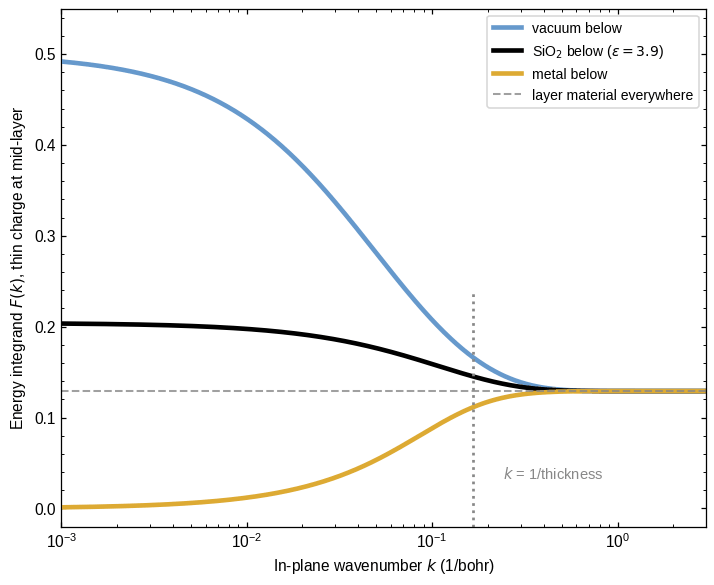

The curves show how much each in-plane wavenumber $k$ contributes to the electrostatic energy of a charge in a 6-bohr layer. This is a continuum model with illustrative dielectric constants, 6 in-plane and 2.5 normal, and vacuum above.

**1. Start at the right.** Short-wavelength fields die out before they reach a face and return, so all three curves join the dashed line. Its height is $1/(2\bar\varepsilon)$, where $\bar\varepsilon$ is the layer's effective constant. Read the height, double it and invert.

**2. Compare with the substrate.** A face returns an image charge of relative weight $(\bar\varepsilon-\varepsilon)/(\bar\varepsilon+\varepsilon)$, with $\varepsilon$ the constant of the medium beyond. Put your $\bar\varepsilon$ beside the SiO$_2$ value in the legend: the image from below all but vanishes. Neither 6 nor 2.5 matches SiO$_2$, but their geometric mean, $\sqrt{6\times2.5}=3.87$, does.

**3. Move left along the black curve.** It still rises, and the cause must be the upper face. Vacuum there returns an image of weight $(3.87-1)/(3.87+1)=0.59$, with the sign of the charge. At long wavelength it should lift the dashed height by a factor of about 1.59. Check this at the black curve's left end.

**4. Read the other curves against black.** Blue lies higher because vacuum below adds like-signed images; yellow lies lower because a metal's image opposes the charge.